\section*{Comments on the NDDO Fock matrix and the energy partition, worked on H$_2$}

\paragraph{Premises.}
The orbitals are real and the shell is closed, so that $P_{ab}=2\sum_i^{\mathrm{occ}}c_{ai}c_{bi}$. The symbol $(ab|cd)$ is the Coulomb energy, factor $e^2/4\pi\varepsilon_0$ included, of the charge distributions $ab$ and $cd$. NDDO keeps it if $a,b$ sit on one atom and $c,d$ sit on one atom, and sets it to zero otherwise. Orbitals $\mu,\nu$ belong to atom $A$, and $\lambda,\sigma$ to a different atom $B$. MNDO defines the core Hamiltonian by
\begin{equation}
H_{\mu\nu}=U_\mu\delta_{\mu\nu}-\sum_{B\neq A}Z_B(\mu\nu|s_Bs_B),\qquad
H_{\mu\lambda}=\tfrac12(\beta_\mu+\beta_\lambda)S_{\mu\lambda}.
\end{equation}
The secular equation is $Fc=\varepsilon c$ with orthonormal coefficient vectors. The overlap $S$ enters through $H_{\mu\lambda}$ and does not enter the normalisation.

\paragraph{Why the two-centre element has no Coulomb sum.}
Start from the closed-shell form
\begin{equation}
F_{ab}=H_{ab}+\sum_{cd}P_{cd}\left[(ab|cd)-\tfrac12(ac|bd)\right].
\end{equation}
Put $a=\mu$ and $b=\lambda$. The Coulomb integral $(\mu\lambda|cd)$ contains a product of orbitals on two atoms and vanishes. The exchange integral $(\mu c|\lambda d)$ survives if $c=\nu$ is on $A$ and $d=\sigma$ is on $B$. Hence
\begin{equation}
F_{\mu\lambda}=\tfrac12(\beta_\mu+\beta_\lambda)S_{\mu\lambda}
-\tfrac12\sum_{\nu\in A}\sum_{\sigma\in B}P_{\nu\sigma}(\mu\nu|\lambda\sigma).
\end{equation}

\paragraph{Why the partition stops at pairs.}
The total energy is
\begin{equation}
E=\sum_{ab}P_{ab}H_{ab}+\tfrac12\sum_{abcd}P_{ab}P_{cd}\left[(ab|cd)-\tfrac12(ac|bd)\right]+\sum_{A<B}E^{N}_{AB}.
\end{equation}
Each surviving integral involves at most two atoms, and its density factors carry the same four orbital indices. Each term of $H$ also involves at most two atoms. Sorting the terms by atoms therefore leaves no remainder:
\begin{equation}
E=\sum_AE_A+\sum_{A<B}E_{AB},
\end{equation}
\begin{equation}
E_A=\sum_{\mu}P_{\mu\mu}U_\mu+\tfrac12\sum_{\mu\nu\mu'\nu'\in A}P_{\mu\nu}P_{\mu'\nu'}\left[(\mu\nu|\mu'\nu')-\tfrac12(\mu\mu'|\nu\nu')\right].
\end{equation}
The pair energy is $E_{AB}=E^R+E^K+E^V+E^J+E^N$, with the pair label dropped on the right and
\begin{align}
E^R&=2\sum_{\mu\lambda}P_{\mu\lambda}H_{\mu\lambda} &&\text{(resonance)},\\
E^K&=-\tfrac12\sum_{\mu\nu\lambda\sigma}P_{\mu\lambda}P_{\nu\sigma}(\mu\nu|\lambda\sigma) &&\text{(exchange)},\\
E^V&=-Z_B\sum_{\mu\nu}P_{\mu\nu}(\mu\nu|s_Bs_B)-Z_A\sum_{\lambda\sigma}P_{\lambda\sigma}(\lambda\sigma|s_As_A) &&\text{(electron--core)},\\
E^J&=\sum_{\mu\nu\lambda\sigma}P_{\mu\nu}P_{\lambda\sigma}(\mu\nu|\lambda\sigma) &&\text{(electron--electron)},
\end{align}
and $E^N$ the core--core term.

\paragraph{Where the factors come from.}
The full sums run over ordered pairs of atoms, so each pair $A<B$ is met twice. This turns the weight $1$ of resonance into $2$, the weight $\tfrac12$ of Coulomb repulsion into $1$, and the weight $-\tfrac14$ of exchange into $-\tfrac12$. It also follows that
\begin{equation}
2\sum_{\mu\lambda}P_{\mu\lambda}F_{\mu\lambda}=E^R+2E^K,
\end{equation}
so contracting $P$ with $F$ counts the exchange energy twice.

\paragraph{The smallest model.}
Take H$_2$ with one $s$ function per atom and $Z=1$. Write $g$ for the one-centre repulsion, $\gamma$ for $(s_As_A|s_Bs_B)$, $n_A,n_B$ for the diagonal elements of $P$ and $p$ for $P_{AB}$. The general sums shrink to
\begin{equation}
F_{AA}=U-\gamma+\tfrac12n_Ag+n_B\gamma,\qquad F_{AB}=\beta S-\tfrac12p\gamma,
\end{equation}
\begin{equation}
E_A=n_AU+\tfrac14n_A^2g,\qquad
E_{AB}=2p\beta S-\tfrac12p^2\gamma-(n_A+n_B)\gamma+n_An_B\gamma+E^N.
\end{equation}
The five parts of $E_{AB}$ stand in the order of the general list.

\paragraph{Why the symmetric density is the ground state.}
One doubly occupied real orbital gives $n_A=1+q$, $n_B=1-q$ and $p^2=1-q^2$. Insertion yields
\begin{equation}
E=2U+\tfrac12g-\tfrac32\gamma+E^N+\tfrac12(g-\gamma)q^2+2p\beta S.
\end{equation}
For $g>\gamma$ and $\beta S<0$ both variable terms are lowest at $q=0$, $p=1$. Then $F_{AA}=U+\tfrac12g$, and the orbital energies are $F_{AA}\pm F_{AB}$. Since $F_{AB}<0$, the occupied orbital is the symmetric one, which reproduces $p=1$: the solution is self-consistent.

\paragraph{Distance dependence.}
With $k=e^2/4\pi\varepsilon_0$, Slater exponent $\zeta$ and $x=\zeta R$, the model uses
\begin{equation}
S=e^{-x}\left(1+x+\tfrac13x^2\right),\quad
\gamma=\frac{k}{\sqrt{R^2+(k/g)^2}},\quad
E^N=\gamma\left(1+2e^{-\alpha R}\right).
\end{equation}
Thus $\gamma<g$ at every $R>0$, and with $\beta<0$ the symmetric density holds at every such distance. Electron--core, electron--electron and core--core terms add up to $2\gamma e^{-\alpha R}$, so
\begin{equation}
E_A=E_B=U+\tfrac14g,\qquad E_{AB}=2\beta S-\tfrac12\gamma+2\gamma e^{-\alpha R}.
\end{equation}
The one-centre energies do not depend on $R$, and equilibrium is a property of $E_{AB}$ alone:
\begin{equation}
-\tfrac23\beta\zeta x(1+x)e^{-x}-\tfrac12\gamma'+2(\gamma'-\alpha\gamma)e^{-\alpha R}=0,\qquad
\gamma'=-\frac{\gamma R}{R^2+(k/g)^2}.
\end{equation}

\paragraph{Numbers at equilibrium.}
The assumed parameters are $U=-12$ eV, $\beta=-7$ eV, $g=13$ eV, $\zeta=2.5$ \AA$^{-1}$ and $\alpha=2.6$ \AA$^{-1}$. All results below belong to this model. The condition has a root at $R=0.661$ \AA, where the second derivative of the energy is positive. There $S=0.683$ and $\gamma=11.165$ eV.

\begin{center}
\begin{tabular}{lll}
Part & Closed form & Value (eV)\\ \hline
$E_A+E_B$ & $2U+g/2$ & $-17.500$\\
$E^R$ & $2\beta S$ & $-9.559$\\
$E^K$ & $-\gamma/2$ & $-5.583$\\
$E^V$ & $-2\gamma$ & $-22.330$\\
$E^J$ & $\gamma$ & $11.165$\\
$E^N$ & $\gamma(1+2e^{-\alpha R})$ & $15.174$\\ \hline
$E_{AB}$ & sum of the five pair parts & $-11.133$\\
$E$ & $E_A+E_B+E_{AB}$ & $-28.633$
\end{tabular}
\end{center}

The off-diagonal Fock element is $F_{AB}=-10.362$ eV, and the orbital energies are $-15.862$ eV (occupied) and $4.862$ eV (empty). Minimising the energy of the two-electron determinant directly, with no partition, gives the same $E$.

The pair energy $E_{AB}$ passes through its minimum at the marked distance and merges with the exchange curve $E^K$ at large $R$, where both the resonance energy $E^R$ and the combined sum $E^V+E^J+E^N$ have died out. These four quantities are plotted against $R$ for the symmetric density, with $\beta=-7$ eV, $g=13$ eV, $\zeta=2.5$ \AA$^{-1}$ and $\alpha=2.6$ \AA$^{-1}$ held fixed.

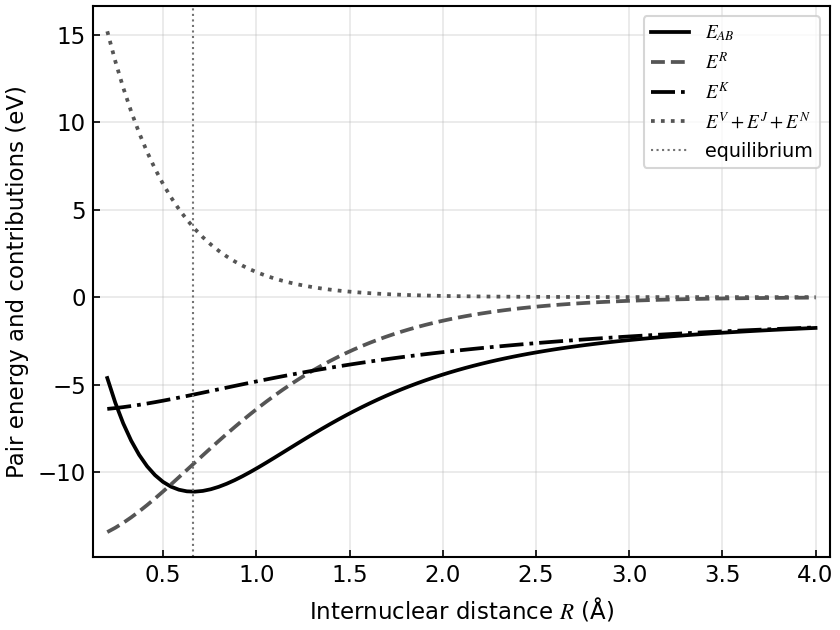

\paragraph{Why $E_{AB}$ is not the binding energy.}
A free atom with one electron has energy $U$, whereas $E_A=U+g/4$ in the molecule. The doubly occupied symmetric orbital gives amplitude $\tfrac12$ to each of the four ways of placing two electrons on two atoms. Both electrons are on $A$ with probability $\tfrac14$, which costs $g/4$ on average. The energy released on forming the molecule from two free atoms, without nuclear motion, is therefore
\begin{equation}
D=2U-E=-E_{AB}-\tfrac12g.
\end{equation}
Here $-E_{AB}=11.133$ eV, while $D=4.633$ eV. As $R\to\infty$, $S$ and $\gamma$ vanish and so does $E_{AB}$, but the closed-shell energy tends to $2U+g/2$. The error of $g/2$ at dissociation thus lies entirely in the one-centre terms.